# Triangular approximation to a depletion barrier

Replacing a parabolic depletion barrier by a triangle with the same height and the same interface field lowers the band-edge WKB exponent from $E_b/E_{00}$ to $\tfrac23E_b/E_{00}$. The exponent is one third too small, so the calculated transmission is too large by the factor $e^{E_b/(3E_{00})}$. The problems below derive this error, follow it to higher electron energies, and evaluate it for a model of Ti on Nb-doped SrTiO₃.

**Conventions and premises**

- The metal fills $x<0$ and the n-type semiconductor fills $x>0$. The elementary charge $q$ is positive.
- $U(x)$ is the conduction-band edge as an electron energy, with its bulk value set to zero. The band bending is $E_b=U(0)>0$. If a bias is applied, $E_b$ includes it.
- The donor density $N$ is uniform, all donors are ionised, and the depletion layer of width $W$ holds no free electrons. The permittivity $\varepsilon$ is constant. The image force is left out.
- $E$ is the energy of motion along $x$, and $m$ is a constant effective mass. The transmission is taken as $e^{-G}$ with

$$G(E)=\frac{2}{\hbar}\int_{U>E}\sqrt{2m\,[U(x)-E]}\;dx .$$

The factor 2 belongs to the transmission probability; the wave amplitude carries half of this exponent. "Band edge" means $E=0$.

## Problem 1: the barrier and its steepest slope

Find $U(x)$, the depletion width $W$ and the magnitude $F_0$ of the field at the interface.

**Solution.** The charge density in the depletion layer is $qN$. Poisson's equation for the electrostatic potential $\phi$ is $\phi''=-qN/\varepsilon$. Since $U=-q\phi$ up to a constant,

$$U''=\frac{q^2N}{\varepsilon}.$$

At $x=W$ both the band bending and the field vanish, so $U(W)=U'(W)=0$. Integrating twice gives

$$U(x)=\frac{q^2N}{2\varepsilon}(W-x)^2=E_b\left(1-\frac{x}{W}\right)^2,\qquad W=\sqrt{\frac{2\varepsilon E_b}{q^2N}} .$$

The field has magnitude $|U'|/q$, which falls linearly from the interface to zero at $x=W$. Its maximum is therefore at $x=0$:

$$F_0=\frac{qNW}{\varepsilon}=\frac{2E_b}{qW}.$$

The mean field across the layer is $E_b/(qW)$, half of $F_0$. This factor of two fixes the width of the triangle in Problem 3.

## Problem 2: the band-edge exponent of the parabola

Calculate $G$ at $E=0$ and express it through the energy

$$E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .$$

**Solution.** At the band edge the square root of the barrier is linear in $x$:

$$\sqrt{2mU(x)}=\sqrt{2mE_b}\left(1-\frac{x}{W}\right),\qquad 0\le x\le W .$$

Its integral is half of the interface value times $W$, so

$$G_{\rm par}(0)=\frac{2}{\hbar}\sqrt{2mE_b}\,\frac{W}{2}=\frac{\sqrt{2mE_b}\,W}{\hbar}.$$

Inserting $W$ from Problem 1 gives

$$G_{\rm par}(0)=\frac{2E_b}{q\hbar}\sqrt{\frac{m\varepsilon}{N}}=\frac{E_b}{E_{00}} .$$

One factor $\sqrt{E_b}$ comes from the decay constant and the other from the width. The exponent is therefore linear in the band bending and falls as $N^{-1/2}$ with doping.

## Problem 3: the triangle

Replace the barrier by a straight line that starts at $E_b$ and falls with the slope $-qF_0$. Calculate its band-edge exponent. Then find the error in the donor density if this triangle is used to design a contact with a prescribed exponent $G_*$ at known $E_b$, $m$ and $\varepsilon$.

**Solution.** The line reaches zero at

$$d=\frac{E_b}{qF_0}=\frac{W}{2},$$

so the triangle has half the width of the depletion layer:

$$U_{\rm tri}(x)=E_b\left(1-\frac{2x}{W}\right),\qquad 0\le x\le \frac W2 .$$

The mean of $\sqrt{1-v}$ over $0\le v\le1$ is $2/3$. Hence

$$G_{\rm tri}(0)=\frac{2}{\hbar}\sqrt{2mE_b}\cdot\frac23\cdot\frac W2=\frac23\,\frac{\sqrt{2mE_b}\,W}{\hbar}=\frac23\,\frac{E_b}{E_{00}} .$$

Compared with Problem 2,

$$\boxed{\frac{G_{\rm tri}(0)}{G_{\rm par}(0)}=\frac23,\qquad \frac{e^{-G_{\rm tri}(0)}}{e^{-G_{\rm par}(0)}}=e^{E_b/(3E_{00})}}$$

The relative error of the exponent does not depend on doping, mass, permittivity or band bending. The error of the transmission does, because the missing third of the exponent grows with $E_b/E_{00}$.

For the design question, solve each exponent for the donor density:

$$N_{\rm par}=\frac{4m\varepsilon}{q^2\hbar^2}\left(\frac{E_b}{G_*}\right)^2,\qquad N_{\rm tri}=\frac{4m\varepsilon}{q^2\hbar^2}\left(\frac{2E_b}{3G_*}\right)^2=\frac49N_{\rm par}.$$

The triangle asks for less than half of the doping that the parabola requires. A parabolic barrier made with $N_{\rm tri}$ has the exponent $\tfrac32G_*$, since the exponent scales as $N^{-1/2}$.

## Problem 4: where the missing third sits

Divide the depletion layer at $x=W/2$, where the triangle ends. Find how much of the missing exponent comes from each half. Then find the slope with which a triangle of height $E_b$ reproduces the band-edge exponent.

**Solution.** With $v=x/W$ the parabola exceeds the line by

$$(1-v)^2-(1-2v)=v^2 .$$

The line is thus the tangent to the barrier at the interface and lies below it everywhere else. This fixes the sign of the error before any integral is done.

In units of $2\sqrt{2mE_b}\,W/\hbar$, the contributions to the exponent are:

| Region | Parabola | Triangle | Missing |
|---|---|---|---|
| $0<x<W/2$ | $3/8$ | $1/3$ | $1/24$ |
| $W/2<x<W$ | $1/8$ | $0$ | $1/8$ |
| Whole layer | $1/2$ | $1/3$ | $1/6$ |

Three quarters of the missing exponent belong to the outer half of the layer, where the triangle has no barrier at all. The low tail of the parabola is wide, and the exponent weighs it by the square root of its height.

A triangle of height $E_b$ and free width $d$ has the band-edge exponent

$$G_d(0)=\frac{2}{\hbar}\sqrt{2mE_b}\,\frac{2d}{3}=\frac43\,\frac dW\,\frac{E_b}{E_{00}} .$$

It equals $E_b/E_{00}$ for $d=\tfrac34W$, which corresponds to the field $E_b/(qd)=\tfrac23F_0$. The mean field, with $d=W$, gives $\tfrac43E_b/E_{00}$ and errs by one third in the other direction.

## Problem 5: electrons above the band edge

Calculate both exponents for $0<E<E_b$ and find how their ratio changes with energy. Use $s=1-E/E_b$, the fraction of the barrier that remains above the electron.

**Solution.** For the parabola put $u=1-x/W$. The electron is under the barrier for $\sqrt{1-s}<u<1$, and

$$G_{\rm par}=\frac{E_b}{E_{00}}\,f(s),\qquad f(s)=2\int_{\sqrt{1-s}}^{1}\sqrt{u^2-(1-s)}\;du .$$

The elementary integral gives

$$f(s)=\sqrt s-(1-s)\,\operatorname{artanh}\sqrt s .$$

The triangle keeps its shape when it is cut at the energy $E$. Both its height and its width shrink by the factor $s$, so

$$G_{\rm tri}=\frac23\,\frac{E_b}{E_{00}}\,s^{3/2}.$$

To compare the two, differentiate $f$. The algebraic terms cancel and leave $f'(s)=\operatorname{artanh}\sqrt s$. Expanding this in powers of $\sqrt s$ and integrating from $f(0)=0$ gives

$$f(s)=\sum_{k=0}^{\infty}\frac{2\,s^{k+3/2}}{(2k+1)(2k+3)}=\frac23s^{3/2}+\frac2{15}s^{5/2}+\frac2{35}s^{7/2}+\dots$$

The triangle is the first term of this series. All later terms are positive, so its exponent is too small at every energy below the top. The ratio is

$$\frac{G_{\rm tri}}{G_{\rm par}}=\left[1+\frac s5+\frac{3s^2}{35}+\dots\right]^{-1}.$$

It rises steadily with energy, from $2/3$ at the band edge towards 1 at the top of the barrier:

| $E/E_b$ | $s$ | $G_{\rm tri}/G_{\rm par}$ |
|---|---|---|
| $0$ | $1$ | $2/3$ |
| $1/4$ | $3/4$ | 0.807 |
| $1/2$ | $1/2$ | 0.885 |
| $3/4$ | $1/4$ | 0.947 |

At $s=1$ the series telescopes to $f(1)=1$, which recovers Problem 2.

The triangle with the reduced field $\tfrac23F_0$ from Problem 4 has the exponent $s^{3/2}E_b/E_{00}$. It is right at the band edge, but its ratio to the parabola tends to $3/2$ at the top. Matching one energy moves the error to the others.

The electron energy $E/E_b$ runs from the band edge to the top of the barrier in the figure, which shows the exponents of the parabola and of both triangles in units of $E_b/E_{00}$, with the band bending and $E_{00}$ held fixed. The triangle with the interface field $F_0$ stays below the parabola and closes in on it towards the top. The one with the reduced field starts from the parabola's value at the band edge and lies above it at higher energies, until all three exponents vanish at the top.

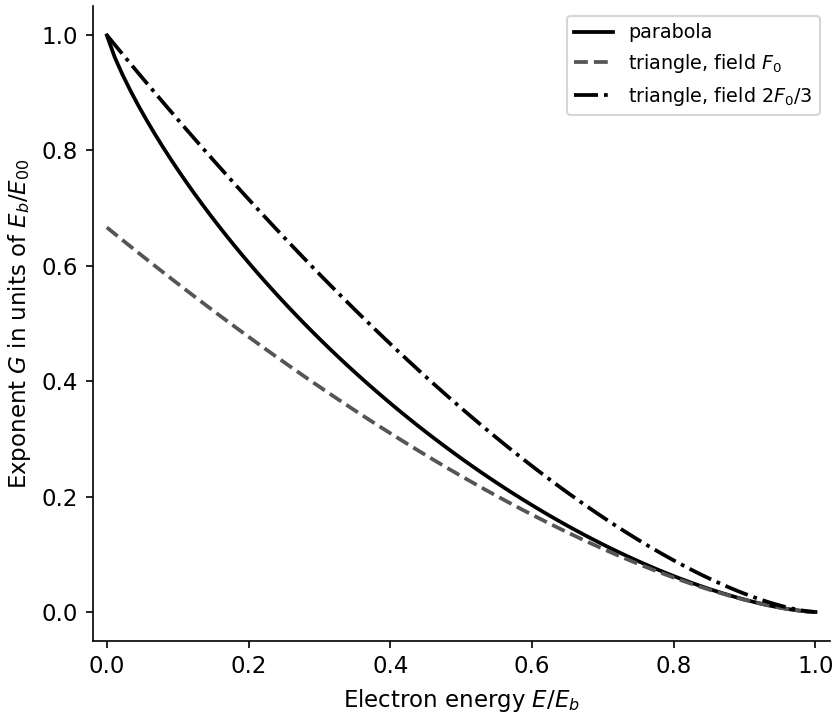

## Problem 6: thermally excited electrons

Let the supply of electrons at normal energy $E$ be proportional to $e^{-E/k_BT}$, and let $\tau=E_{00}/(k_BT)<1$. Find the smallest total exponent

$$S(E)=\frac{E}{k_BT}+G(E)$$

for each barrier. It marks the energy at which the product of supply and transmission is largest.

**Solution.** In terms of $s$, the parabola has

$$S_{\rm par}=\frac{E_b}{E_{00}}\left[\tau(1-s)+f(s)\right].$$

Since $f'=\operatorname{artanh}\sqrt s$, the derivative vanishes at $\sqrt s=\tanh\tau$. It rises with $s$, so this point is a minimum. Inserting it, the two terms with the factor $1-s$ cancel, and

$$S_{\rm par}^{\min}=\frac{E_b}{E_{00}}\tanh\tau ,\qquad E_{\rm par}=\frac{E_b}{\cosh^2\tau}.$$

For the triangle the bracket is $\tau(1-s)+\tfrac23s^{3/2}$. Its minimum lies at $\sqrt s=\tau$, which is below the barrier top and above the band edge for $0<\tau<1$. Hence

$$S_{\rm tri}^{\min}=\frac{E_b}{E_{00}}\left(\tau-\frac{\tau^3}{3}\right),\qquad E_{\rm tri}=E_b(1-\tau^2).$$

These are the first two terms of the Taylor series of $\tanh\tau$. The difference between the two exponents therefore starts with

$$S_{\rm par}^{\min}-S_{\rm tri}^{\min}=\frac{E_b}{E_{00}}\left(\frac{2\tau^5}{15}-\dots\right).$$

For small $\tau$ the electrons cross close to the top, where the tangent and the parabola nearly coincide. The missing third at the band edge then says little about the thermally assisted flux.

## Problem 7: Ti on Nb-doped SrTiO₃

Nb replaces 1 percent of the Ti atoms in SrTiO₃, and each Nb atom supplies one ionised donor. The cubic lattice constant is 3.905 Å (compiled value, Yubo Zhang 2017) and the static dielectric constant is 310 (compiled value, Jiawang Hong 2013), both at room temperature. The model keeps these values for the doped crystal and holds the permittivity constant throughout the layer.

The Ti contact enters through an assumed band bending of 0.3 eV. The electrons have an assumed isotropic mass of 1 free-electron mass in one spin-degenerate parabolic band. Find the error of the triangle at the band edge, at the zero-temperature Fermi energy, and for thermally assisted tunnelling at 300 K.

**Solution.** A cubic cell of edge $a$ contains one Ti site. With the Nb fraction $y$, the donor density is

$$N=\frac{y}{a^3},$$

which is 1.68 × 10²⁰ cm⁻³. Problems 1 and 2 then give:

| Quantity | Value |
|---|---|
| Depletion width $W$ | 7.82 nm |
| Width of the triangle $W/2$ | 3.91 nm |
| Interface field $F_0$ | 7.67 × 10⁷ V/m |
| Tunnelling energy $E_{00}$ | 13.7 meV |

The bulk electrons fill the band at zero temperature up to

$$E_F=\frac{\hbar^2}{2m}(3\pi^2N)^{2/3},$$

which is 111 meV above the band edge. An electron with this energy that moves along the normal has $s=1-E_F/E_b$, and Problem 5 gives its exponents.

For the thermal case, $\tau$ is 0.529, so the premise $\tau<1$ of Problem 6 holds. The optimum energies are 230 meV for the parabola and 216 meV for the triangle.

The exponential supply has to be checked, because the Fermi energy lies inside the band. Summed over transverse momentum, the supply is proportional to $\ln(1+z)$ with $z=e^{-(E-\mu)/k_BT}$, where $\mu$ is the Fermi level at temperature $T$. In a band whose density of states rises with energy, $\mu$ lies below $E_F$ at fixed electron density. Both optimum energies are more than $3k_BT$ above $E_F$, so $z<e^{-3}$. Replacing $\ln(1+z)$ by $z$ then changes the supply there by less than 2.5 percent.

The three cases compare as follows. The last column is the factor by which the triangle overestimates $e^{-G}$ or, in the thermal case, $e^{-S}$.

| Electrons | Exponent, parabola | Exponent, triangle | Overestimate |
|---|---|---|---|
| Band edge, $G$ | 21.95 | 14.64 | 1510 |
| Fermi energy, $G$ | 8.642 | 7.319 | 3.75 |
| Thermal optimum, $S$ | 10.63 | 10.52 | 1.11 |

At the band edge the triangle misses one third of the exponent, and in this model the transmission is wrong by more than a factor of a thousand. At the Fermi energy the factor is below ten, and at the thermal optimum it is below two. The same triangle serves these electrons very differently because each group meets a different part of the barrier: the higher the crossing energy, the closer the parabola is to its tangent at the interface.